Dear colleague,

The first derivation below is wrong. It seeks the hydration strength needed for a repulsive force on a sphere, but treats that strength as an energy of the whole particle.

Take a smooth, rigid sphere of radius R at a gap D from a flat film that counts as a half-space. The surfaces are uncharged and the van der Waals attraction is nonretarded. Two flat plates have the energy per area

W(D) = W₀ exp(−D/L) − A/(12πD²),  (1)

where the hydration strength W₀, decay length L and Hamaker constant A are positive. Let D and L be much smaller than R. With U the sphere's energy, a positive force F = −dU/dD is repulsive.

The wrong attempt

Add the hydration term as it stands to the sphere–plate van der Waals energy:

U = W₀ exp(−D/L) − AR/(6D),  (2, wrong)

F = (W₀/L) exp(−D/L) − AR/(6D²).  (3, wrong)

This force is positive where W₀ > (ARL/6) exp(D/L)/D². The logarithmic derivative of exp(D/L)/D² is 1/L − 2/D, so this function has its minimum, e²/(4L²), at D = 2L. Repulsion would then require

W₀ > e²AR/(24L).  (4, wrong)

The symptom

The right side of (4) is in joules, whereas W₀ in (1) is in joules per square metre. The threshold also grows with R, although both terms of (1) act across the same curved gap and must acquire the same geometric factor.

The faulty line

It is (2). Its van der Waals term has been summed over the sphere's surface, but its hydration term has not.

The mended derivation

In the Derjaguin approximation, a ring of radius r faces the film across a gap z = D + r²/(2R) and has area 2πr dr = 2πR dz. Integrating 2πR W(z) from z = D to infinity gives

U = 2πRLW₀ exp(−D/L) − AR/(6D),  (5)

F = 2πR W(D).  (6)

The force is therefore repulsive where W₀ > A exp(D/L)/(12πD²). The same minimum as before yields

W₀ > W* = e²A/(48πL²),  (7)

independent of R. Since exp(D/L)/D² diverges at small and at large gaps, the repulsion occupies a finite window, which opens at D = 2L as W₀ passes W*. Both derivations give this position, so checking it would not expose the slip.

The size of the error

For your titania sphere and film in 1 M NaNO₃, take L = 0.4 nm. I assume A = 5 × 10⁻²⁰ J and R = 100 nm, so the following numbers belong to this model.

Equation (7) gives W* = 0.0153 J/m², with the window opening at 0.80 nm. Equation (4) gives 3.85 × 10⁻¹⁸ J. Their ratio is the effective area 2πRL = 251 nm²: (4) is really the threshold for the prefactor 2πRLW₀ in (5). Read as J/m², its number is too low by a factor of 3.98 × 10¹⁵; read as J/nm², it is too high by a factor of 251.

Finally, assume W₀ = 0.01 J/m², which lies below W*. The sphere is then attracted at every gap, and (6) gives F = −0.452 nN at D = 2L. Entering the same strength as 0.01 J in (3) predicts instead a repulsion of 3.38 × 10⁶ N at that gap.

Compared with the assumed W₀ = 0.01 J/m², the strengths W* and 2W* lift the mended force (6) as plotted against the gap, with L = 0.4 nm, A = 5 × 10⁻²⁰ J and R = 100 nm held fixed. The lowest curve is attractive throughout, while the curve for W* just touches zero at D = 2L = 0.80 nm. At 2W* the force is repulsive in a finite window around that gap and remains attractive on either side.

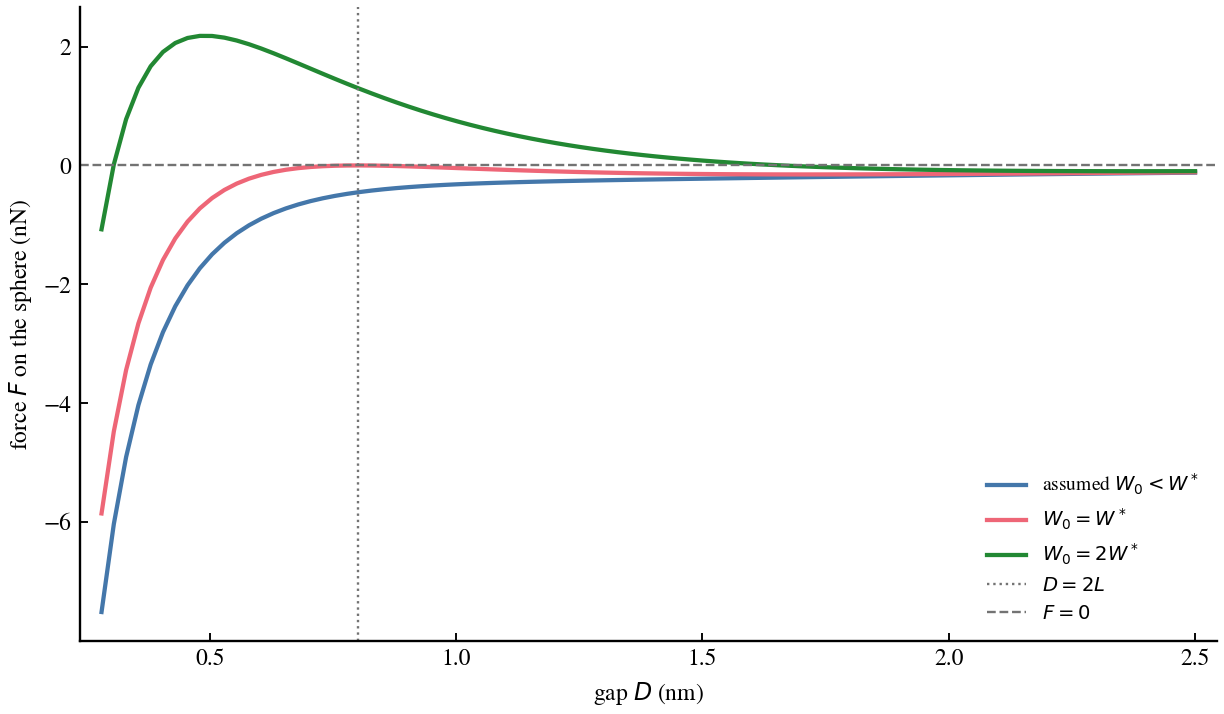

